**Claim:** "In an asymmetric molecular junction, the level starts to move as soon as a bias is applied, at first in proportion to that bias. The zero-bias conductance is also a first-order quantity, so it must contain the level's motion. A calculation with the level frozen at its equilibrium energy gets it wrong."

The first sentence is correct. The conclusion fails at the centre of panel (b).

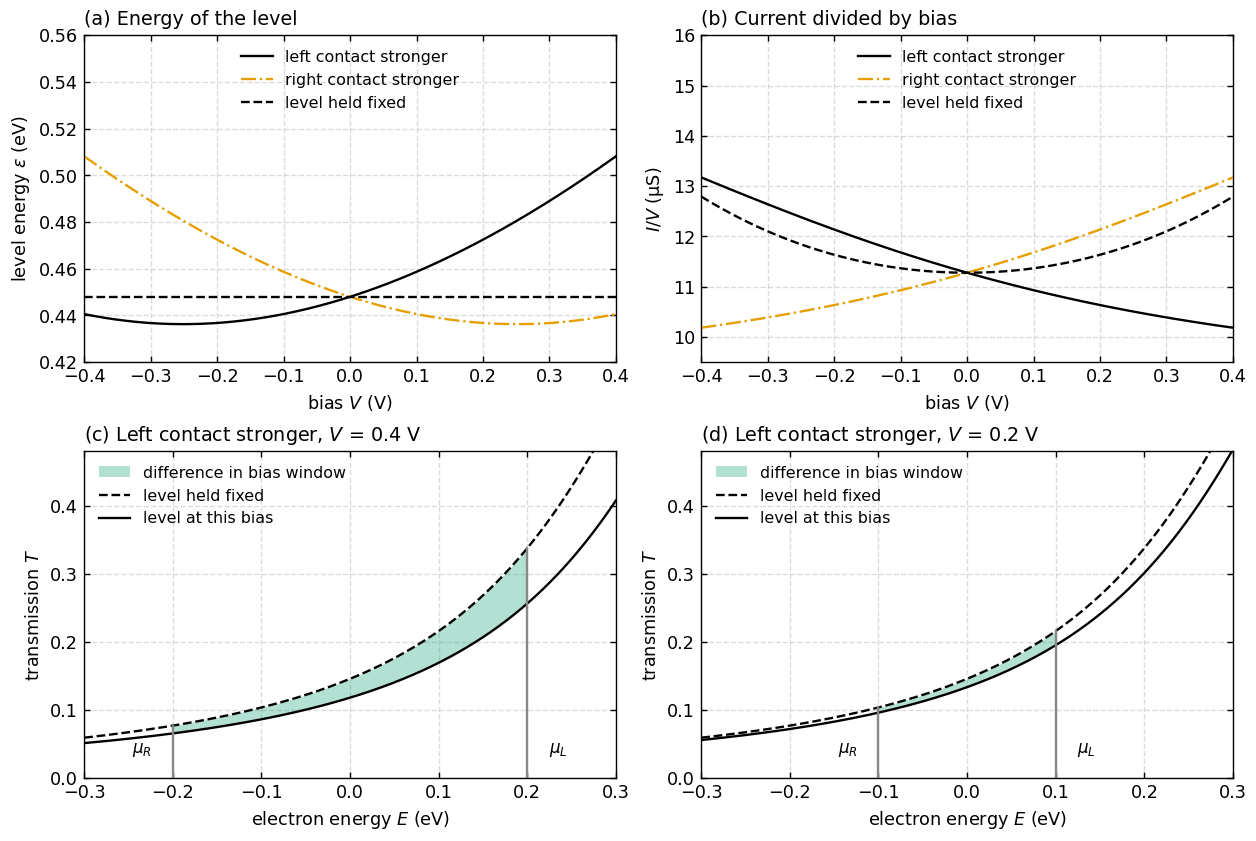

The model is a single spin-degenerate level between two contacts at zero temperature. Electron repulsion is treated in mean field: the level's energy $\varepsilon$ depends on its own occupation, which depends on the bias $V$. Energies are measured from the equilibrium chemical potential, and the bias opens a window from $\mu_R=-eV/2$ to $\mu_L=+eV/2$.

In panel (a), the solid and orange curves pass through $V=0$ with clear, opposite slopes. The level tends to follow the lead to which it is more strongly coupled. If that is the left one, a small positive bias fills the level a little more, and repulsion pushes it up.

Now follow the same two curves to $V=0$ in panel (b). There $I/V$ becomes the zero-bias conductance $G$. One level is rising with bias, one is falling and one is held still, yet all three give the same $G$. The first-order motion has vanished from it.

**Where the motion goes**

The shaded regions in the lower panels show what the level's motion costs. At zero temperature the current is $2e/h$ times the area under the transmission $T$ inside the bias window, so the shaded area is the current lost because the level has moved away.

In panel (c), the gap between the dashed and solid curves is about 0.01 at the left edge of the window, 0.03 in the middle and 0.08 at the right edge. Simpson's rule gives the area:

$$\frac{0.4\ \text{eV}}{6}\,(0.01+4\times0.03+0.08)\approx 0.014\ \text{eV}.$$

With $2e^2/h=77.5$ µS, the loss in $I/V$ is $77.5\times0.014/0.4\approx2.7$ µS. Compare this with the distance between the dashed and solid curves at the right-hand end of panel (b).

Read the same three gaps in panel (d), where the bias is half as large. The area is now only about 0.0025 eV, less than a quarter of the previous one. The region has shrunk in both directions: the window is half as wide, and the curves inside it lie closer together.

That is why the contribution vanishes. For small $V$, the level shift is proportional to $V$, and so is the change in transmission. But this change matters only inside a window whose width is also proportional to $V$. The lost current therefore scales as $V^2$, and its share of $I/V$ scales as $V$, which goes to zero. (Between the two biases drawn, the area falls by more than the factor of four expected from $V^2$, because higher orders still count at 0.4 V.)

The underlying reason is more general than this level or its Lorentzian transmission. With equal chemical potentials, no static position of the level can drive a net current: the flows from the two leads cancel at every energy. Moving the level changes how well the junction transmits, but only a difference in occupation between the leads makes that transmission count. To first order, the occupation difference is therefore multiplied by the *equilibrium* transmission. This requires the level to return continuously to its equilibrium position as $V\to0$. If it jumped at the smallest bias, the frozen level would give the wrong limit.

**What remains of the claim**

The motion reappears one order later, as the slope of $I/V$. Its size can be predicted from panel (a). Between $-0.1$ and $+0.1$ V, the solid curve climbs at about 0.09 eV per volt. For a Lorentzian of half-width $\gamma=0.21$ eV centred at $\varepsilon_0=0.448$ eV, the transmission at the equilibrium chemical potential changes with level energy at the relative rate

$$-\frac{2\varepsilon_0}{\varepsilon_0^2+\gamma^2}\approx-3.7\ \text{eV}^{-1}.$$

The product is about $-0.33$ per volt, or a 3.3% drop at 0.1 V. Take the common value at the crossing in panel (b), reduce it by that amount, and check the solid curve at 0.1 V.

The dashed curve has no such slope; it is flat at $V=0$ and symmetric about it. So, with the bias divided equally between the leads, all the rectification in this model comes from the moving level. At 0.4 V in either direction, the solid curve's two currents differ in magnitude by a factor of about 1.3, while the frozen level gives equal magnitudes.

The frozen level thus gives the exact mean-field $G$, provided that it is frozen at the self-consistent equilibrium energy. Whether mean field itself gives the right $G$ is a separate question, and a serious one here: the charging energy, 1.30 eV, is about three times the level's full width.